# Is Förster's law a lower limit?

**The claim.** An excited molecule can pass its energy to a distant one. Förster's law counts only the static-like near field of the donor's dipole, which gives a rate falling as $R^{-6}$. The full rate also includes the parts of the field that reach further. Since Förster's law leaves something out, it can only give too low a rate.

**Where to test it.** The full rate here comes from a quantum calculation of one-photon exchange between two point dipoles in vacuum, with a transition wavelength $\lambda = 433$ nm. In A, both dipoles lie along the line joining them. In B, they are parallel to each other and perpendicular to that line. C is the average over all independent orientations. If the claim held, no curve in panel (a) could rise above 1.00. Look at B.

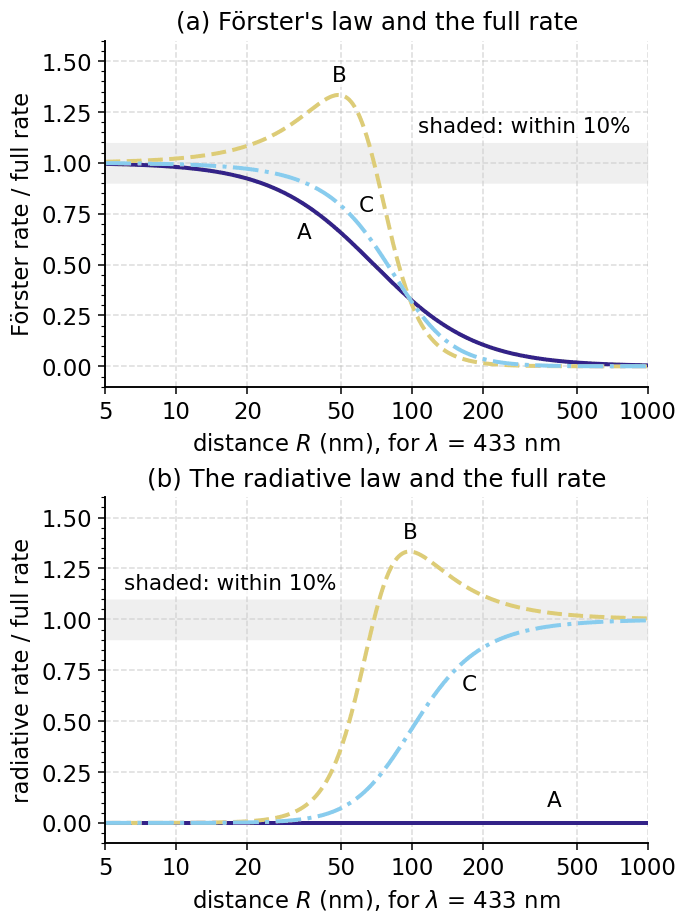

Curves A and C obey the claim, but B breaks it. Read the height of its peak: that is the largest factor by which Förster's law overestimates the rate in arrangement B.

The reason is that fields add before they are squared. With $k = 2\pi/\lambda$ and $x = kR$, the donor's field at a side-by-side acceptor has three parts, in the proportions $1$ (near field), $-ix$ (intermediate field) and $-x^2$ (radiation field). The near and radiation parts have opposite signs, so

$$\frac{\text{full rate}}{\text{Förster rate}} = (1-x^2)^2 + x^2 = 1 - x^2 + x^4 .$$

For $x<1$ this is below 1: the omitted fields reduce the transfer.

**An agreement that means little.** Follow B down from its peak in (a) to the distance where it passes through 1.00. Then find where B first climbs through 1.00 in (b), which tests the radiative law: the donor emits a photon and the acceptor absorbs it. The two distances are the same. Divide 433 nm by your reading and you get about $2\pi$, so $x = 1$.

Each law alone gives exactly the right rate there, and their sum gives twice the right rate. Yet at $x=1$ the near and radiation fields cancel completely. The whole transfer is carried by the intermediate field, which neither law contains. B's second passage through the grey band in (a) is therefore a coincidence of size, and does not extend the range of Förster's law.

**The range that can be used.** For small $x$, the full rate differs from Förster's by the factor $1 + x^2$ in A and about $1 - x^2$ in B. The errors have opposite signs but nearly equal size, and they reach 10% when $x^2 \approx 0.1$:

$$R \approx \frac{\sqrt{0.1}}{2\pi}\,\lambda \approx \frac{\lambda}{20} \approx 22\ \text{nm}.$$

This is where both curves first leave the band, one through the bottom and one through the top. In the average C, the opposite corrections partly cancel, leaving $1 + x^2/3$ to the same order, and the curve stays inside until about 35 nm.

| Formula | Good to 10% for |
|---|---|
| Förster, arrangements A and B | $R$ up to about 22 nm |
| Förster, orientation average | $R$ up to about 35 nm |
| Radiative, B and the average | $R$ above about 230 nm |
| Radiative, A | no distance |

The last row is the flat line in (b): a dipole sends no radiation along its own axis, so the radiative law predicts nothing there, although the intermediate field still transfers energy.

Two conditions go with the table. In a transparent host of refractive index $n$, the distances shrink by the factor $n$. And the 22 nm limit does not cover every fixed orientation. Parallel dipoles tilted by 54.7° from the joining line have no near-field coupling at all, so Förster's law gives zero for them at every distance, while the full rate is not zero.

So Förster's law is a lower limit for A and for the average, but not for every pair. Within its range, the sign of its small error depends on how the dipoles are arranged.